# Critical area for complete blocking of a square contact by a disc

## Problem

A cobalt contact has a square opening of side $a$ = 20 nm. A residue lying on the opening is modelled as an opaque disc of diameter 40 nm, so its radius is $r$ = 20 nm. The contact is *completely blocked* when every point of the square belongs to the closed disc. The *critical area* $A(r)$ is the area of the set $K$ of disc-centre positions for which this happens.

**(a)** Show by elementary geometry that $A=0$ for $r<a/\sqrt2$ and that, for $r\ge a/\sqrt2$,

$$A(r)=2h^2+2r^2(u-\sin u),\qquad h=\sqrt{r^2-\tfrac{a^2}{4}}-\tfrac a2,\qquad u=2\arcsin\frac{h}{r\sqrt2}.$$

**(b)** Derive the same result by integration, without chords or circular segments.

**(c)** State what each route assumes.

**(d)** Evaluate $A$ for the given contact and residue, and find its sensitivity to the residue diameter.

**(e)** Find the probability that no contact of a model array is completely blocked.

Throughout, the origin is the centre of the square, the axes are parallel to its sides, $(x,y)$ is the disc centre, and angles are in radians.

## Solution (a): decomposition into a square and four segments [8 marks]

**Step 1. Reduction to the corners.** A disc is convex, and the square is the convex hull of its four corners $(\pm a/2,\pm a/2)$. The disc therefore contains the square if and only if it contains the four corners. Equivalently, the disc centre lies within distance $r$ of each corner. Hence $K$ is the intersection of four closed discs of radius $r$, one centred on each corner.

**Step 2. Threshold.** Opposite corners are a distance $a\sqrt2$ apart. Two points in a disc of radius $r$ are at most $2r$ apart, so $K$ is empty when $r<a/\sqrt2$, and then $A=0$. When $r=a/\sqrt2$, the discs around two opposite corners touch at the origin alone. The origin is also at distance $a/\sqrt2$ from the other two corners, so $K$ is a single point and again $A=0$. From here on, $r>a/\sqrt2$.

**Step 3. The binding corner.** Take the quadrant $x\ge0$, $y\ge0$. There $x+a/2\ge|x-a/2|$ and $y+a/2\ge|y-a/2|$, so the corner farthest from $(x,y)$ is $Q=(-a/2,-a/2)$. In this quadrant the four conditions reduce to one:

$$\left(x+\tfrac a2\right)^2+\left(y+\tfrac a2\right)^2\le r^2 .$$

Setting $y=0$ gives the end of $K$ on the positive $x$-axis,

$$x=\sqrt{r^2-\tfrac{a^2}{4}}-\tfrac a2=h,$$

which is positive because $r^2>a^2/2$. By symmetry $K$ has vertices $(\pm h,0)$ and $(0,\pm h)$.

**Step 4. The inner square.** These four vertices form a square with diagonals $2h$. Its area is $\tfrac12(2h)^2=2h^2$ and its side is $h\sqrt2$. The quarter of it in the first quadrant is the triangle with corners $(0,0)$, $(h,0)$ and $(0,h)$. All three corners lie in the disc around $Q$, so by convexity the triangle belongs to $K$.

**Step 5. The segment beyond the chord.** The rest of $K$ in this quadrant lies beyond the line $x+y=h$. Seen from $Q$, the chord ends have displacements

$$\left(h+\tfrac a2,\ \tfrac a2\right)\quad\text{and}\quad\left(\tfrac a2,\ h+\tfrac a2\right).$$

All components are positive, so the arc joining the ends spans an angle $u$ with $0<u<\pi/2$. Along this arc both components of the displacement from $Q$ stay at or above $a/2$, so the arc remains in the quadrant $x\ge0$, $y\ge0$. The quadrant is convex, so it contains the entire circular segment between chord and arc. The rest of $K$ in the quadrant is exactly this segment.

Half the chord is $h/\sqrt2$, and it also equals $r\sin(u/2)$. Since $0<u/2<\pi/4$, the principal value of the arcsine applies:

$$u=2\arcsin\frac{h}{r\sqrt2}.$$

The segment is a sector of area $\tfrac12r^2u$ less an isosceles triangle of area $\tfrac12r^2\sin u$.

**Step 6. Sum.** The four quadrants contribute four equal segments, so

$$\boxed{A(r)=2h^2+4\cdot\tfrac12r^2(u-\sin u)=2h^2+2r^2(u-\sin u)}$$

At $r=a/\sqrt2$ the formula gives $h=u=0$ and $A=0$, in agreement with Step 2.

## Solution (b): integration in polar coordinates [8 marks]

**Step 1. Greatest distance.** For a point $(p,q)$ of the square, the squared distance from the disc centre is $(x-p)^2+(y-q)^2$. The coordinates $p$ and $q$ vary independently over $[-a/2,a/2]$, so each term can be maximised separately. The maxima of $|x-p|$ and $|y-q|$ are $|x|+a/2$ and $|y|+a/2$. Complete blocking is therefore equivalent to

$$\left(|x|+\tfrac a2\right)^2+\left(|y|+\tfrac a2\right)^2\le r^2 .$$

**Step 2. Shifted quadrant.** The condition is unchanged when $x$ or $y$ changes sign, so $A$ is four times the area of the part with $x,y\ge0$. Put $X=x+a/2$ and $Y=y+a/2$. This translation preserves area, and the part becomes

$$X\ge\tfrac a2,\qquad Y\ge\tfrac a2,\qquad X^2+Y^2\le r^2 .$$

**Step 3. Angular width.** Put $X=s\cos\theta$ and $Y=s\sin\theta$. At fixed $s\ge a/2$, the first two conditions require $\cos\theta\ge a/(2s)$ and $\sin\theta\ge a/(2s)$. With $\beta(s)=\arcsin\dfrac{a}{2s}$, they give

$$\beta(s)\le\theta\le\tfrac\pi2-\beta(s).$$

This interval is nonempty if and only if $\beta(s)\le\pi/4$, which means $s\ge a/\sqrt2$. For $s<a/2$ the conditions have no solution. Thus $A=0$ for $r\le a/\sqrt2$. For larger $r$,

$$A(r)=4\int_{a/\sqrt2}^{r}s\,w(s)\,ds,\qquad w(s)=\frac\pi2-2\arcsin\frac{a}{2s}.$$

**Step 4. Integration by parts.** Differentiation gives

$$w'(s)=\frac{a}{s^2\sqrt{1-a^2/(4s^2)}}=\frac{2a}{s\sqrt{4s^2-a^2}} .$$

Since $w(a/\sqrt2)=0$, the lower boundary term vanishes, and

$$A=2r^2w(r)-\int_{a/\sqrt2}^{r}2s^2w'(s)\,ds
=2r^2w(r)-4a\int_{a/\sqrt2}^{r}\frac{s\,ds}{\sqrt{4s^2-a^2}} .$$

An antiderivative of the last integrand is $\tfrac14\sqrt{4s^2-a^2}$, and the square root equals $a$ at the lower limit. Therefore

$$A=2r^2w(r)+a^2-a\sqrt{4r^2-a^2}.$$

**Step 5. Conversion to the required form.** Write $w=w(r)$ and $\beta=\beta(r)$. From $w=\pi/2-2\beta$,

$$\cos w=\sin2\beta=\frac{a\sqrt{4r^2-a^2}}{2r^2},\qquad
\sin w=\cos2\beta=1-\frac{a^2}{2r^2}.$$

Squaring the definition of $h$ gives

$$h^2=r^2-a\sqrt{r^2-\tfrac{a^2}{4}}=r^2-\tfrac a2\sqrt{4r^2-a^2}=r^2(1-\cos w).$$

Because $1-\cos w=2\sin^2(w/2)$, it follows that $\sin^2(w/2)=h^2/(2r^2)$. Here $0\le w/2<\pi/4$ and $h\ge0$, so $w=2\arcsin\bigl(h/(r\sqrt2)\bigr)=u$. The same expressions give

$$2h^2-2r^2\sin u=\left(2r^2-a\sqrt{4r^2-a^2}\right)-\left(2r^2-a^2\right)=a^2-a\sqrt{4r^2-a^2}.$$

Substitution into the result of Step 4 yields

$$\boxed{A(r)=2r^2u+2h^2-2r^2\sin u=2h^2+2r^2(u-\sin u)}$$

**Step 6. Two limits.** The integral in Step 3 gives $dA/dr=4ru$, and hence $d^2A/dr^2=4u+4r\,du/dr$. At threshold $u=0$ and $r\,du/dr=2$, so the second derivative is 8. The onset is therefore quadratic:

$$A\simeq4\left(r-\frac{a}{\sqrt2}\right)^2\qquad\text{as }r\to \frac{a}{\sqrt2}\text{ from above.}$$

As $r/a\to\infty$, $u\to\pi/2$, and the closed form of Step 4 gives $A/r^2\to\pi$. The critical area then approaches the area of the disc in ratio.

## Solution (c): what each route assumes [4 marks]

Both routes take the residue as a circular disc of fixed radius, the opening as a square, and complete blocking as containment of the whole square. Neither needs a probability distribution for the residue positions, because $A$ is a geometric area.

| Route | Premises used in the derivation |
|---|---|
| (a) Decomposition | Convexity of disc and square; reflection symmetry; the areas of a triangle and of a circular sector |
| (b) Integration | Independent ranges of the two coordinates in the square; reflection symmetry; the polar area element $s\,ds\,d\theta$; integration by parts |

Route (a) obtains the containment condition from the corners, and route (b) obtains it by maximising a distance over the whole square. Integration by parts is justified because $4s^2-a^2\ge a^2>0$ on the integration interval, so $w$ is continuously differentiable there.

## Solution (d): the given contact [4 marks]

The threshold diameter is $a\sqrt2$ = 28.3 nm. The residue diameter of 40 nm exceeds it, so complete blocking is possible. Here $r=a$, and the formulas reduce to

$$h=\frac{\sqrt3-1}{2}\,a,\qquad u=\frac\pi6,\qquad A=a^2\left(1-\sqrt3+\frac\pi3\right).$$

| Quantity | Value |
|---|---|
| $h$ | 7.32 nm |
| $u$ | 0.524 rad |
| Inner square, $2h^2$ | 107 nm² |
| Four segments, $2r^2(u-\sin u)$ | 18.9 nm² |
| Critical area $A$ | 126 nm² |
| Ratio $A/a^2$ | 0.315 |

With the diameter $d=2r$, the derivative $dA/dr=4ru$ becomes

$$\frac{dA}{dd}=2ru .$$

Its value is 20.9 nm² per nm of diameter. The corresponding logarithmic sensitivity is $(d/A)\,dA/dd=4r^2u/A$ = 6.65. This is the ratio of the relative change in critical area to a small relative change in diameter.

The plot below shows the critical area against the residue diameter for the fixed opening side $a$ = 20 nm, together with the quadratic onset from (b), Step 6. The area is zero up to the threshold and then rises ever more steeply. The onset form follows the full result closely near the threshold but overestimates it for larger residues: at the given diameter it yields 137 nm² instead of 126 nm².

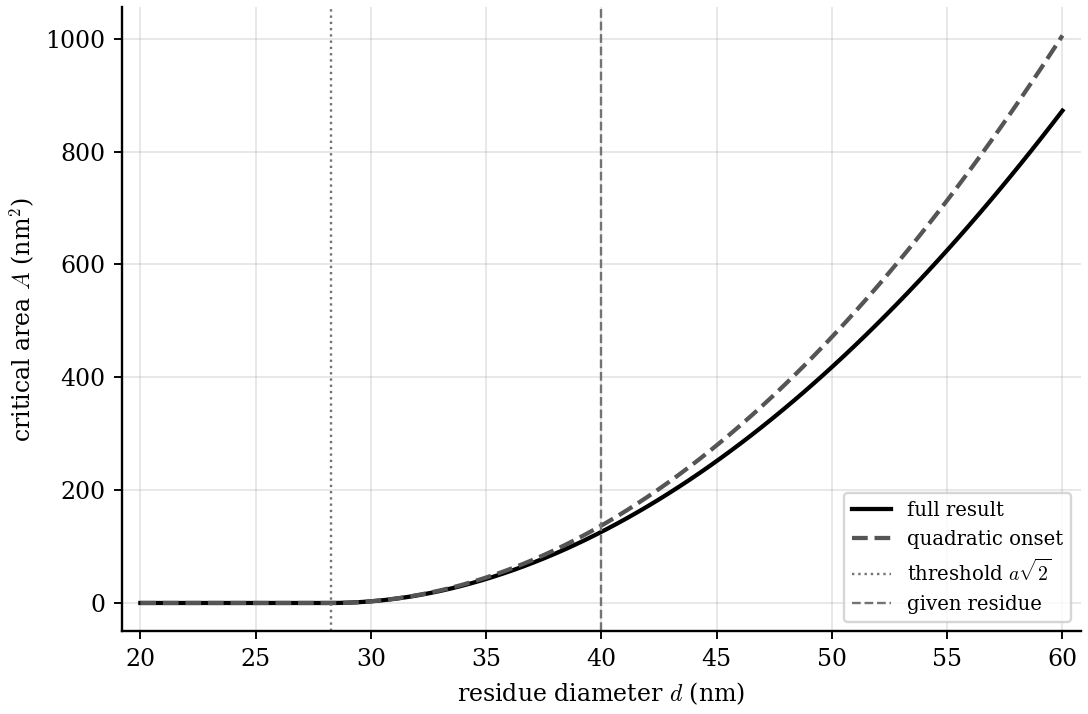

## Solution (e): a model contact array [4 marks]

The array has an assumed number $N$ = 10⁹ of contacts on a square grid of assumed pitch $p$ = 60 nm. Residue centres follow a homogeneous Poisson process with an assumed density $D$ = 20 cm⁻², and every residue has the given diameter. The results below belong to this model.

The condition in (b), Step 1, implies $|x|\le h$ and $|y|\le h$ throughout $K$. Each contact's critical set therefore fits in a square of side $2h$ = 14.6 nm. This is smaller than the pitch, so the sets of different contacts are disjoint and their total area is $NA$.

The number of residue centres in this total area is Poisson distributed with mean

$$\lambda=NDA,$$

which equals 0.0252. No contact is completely blocked by a single residue when this number is zero. The probability is

$$Y=e^{-\lambda},$$

which equals 0.9751. A residue whose centre is uniformly distributed over one grid cell blocks that cell's contact with probability $A/p^2$ = 0.0350.